The energy of an exciton, a bound electron-hole pair, is read from the position of a spectral line; its size belongs to its wavefunction. A magnetic field $B$ connects the two. We calculated the 1s exciton at rest, with parameters close to those of gallium nitride, by a variational diagonalization that does not expand in the field. The model has isotropic masses and leaves out spin, so its shift $\Delta E$ corresponds to the midpoint of a symmetrically spin-split line. It obeys

$$\frac{d(\Delta E)}{d(B^2)}=\frac{e^2}{8\mu}\langle\rho^2\rangle ,$$

where $e$ is the elementary charge, $\mu$ the reduced mass and $\langle\rho^2\rangle$ the mean square electron-hole separation perpendicular to the field. The wavefunction also changes with field, but since it minimizes the energy, a small change in it adds nothing to this slope.

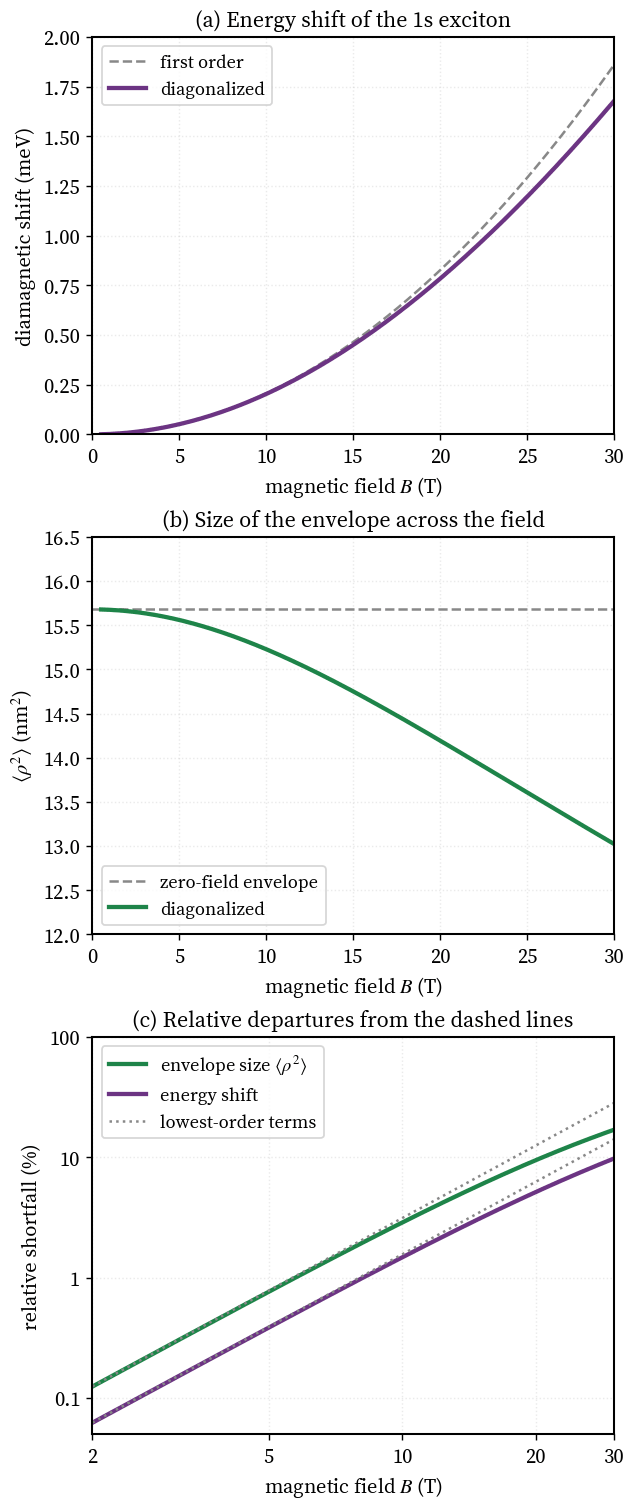

**Figure 1.** Calculated 1s exciton in a magnetic field (zero-field Bohr radius 2.8 nm, $\mu=0.167$ free-electron masses). (a) Energy shift; the dashed curve keeps the zero-field wavefunction. (b) Mean square separation across the field; the dashed line marks its zero-field value. (c) Percentage by which each solid curve in (a) and (b) lies below its dashed partner, on logarithmic axes. Dotted lines: lowest-order terms, proportional to $B^2$.

Two line positions are enough to estimate a size. The purple curve in Fig. 1a gives about 0.78 meV at 20 T and 1.68 meV at 30 T, a rise of 0.90 meV over 500 T², or 1.80 µeV/T². The dashed curve rises by 2.06 µeV/T² and corresponds to 15.7 nm², so the exciton has $\langle\rho^2\rangle\approx15.7\times1.80/2.06\approx13.7$ nm². This value belongs to the middle of the interval in $B^2$, at 25.5 T, where the green curve in Fig. 1b confirms it within the reading error. The fractional contraction of $\langle\rho^2\rangle$ follows from the two slopes alone, without knowledge of the mass.

The total shift carries different information. Divided by $B^2$, it gives $\langle\rho^2\rangle$ averaged over all values of $B^2$ from zero up to the final field. At 30 T this average is about 14.2 nm², clearly above the end of the green curve. Figure 1c shows the same memory of lower fields. In weak fields the contraction grows as $B^2$, so its average is half its final value, and this sets the constant vertical distance between the green and purple lines on the left. Towards 30 T the lines draw together: the contraction now grows more slowly than $B^2$, and its average exceeds half the final value. A line shift that falls short of the dashed curve by a small percentage therefore signals that $\langle\rho^2\rangle$ has shrunk by nearly twice that percentage. Its square root, the exciton's width as a length, has shrunk by about the same percentage as the shift falls short.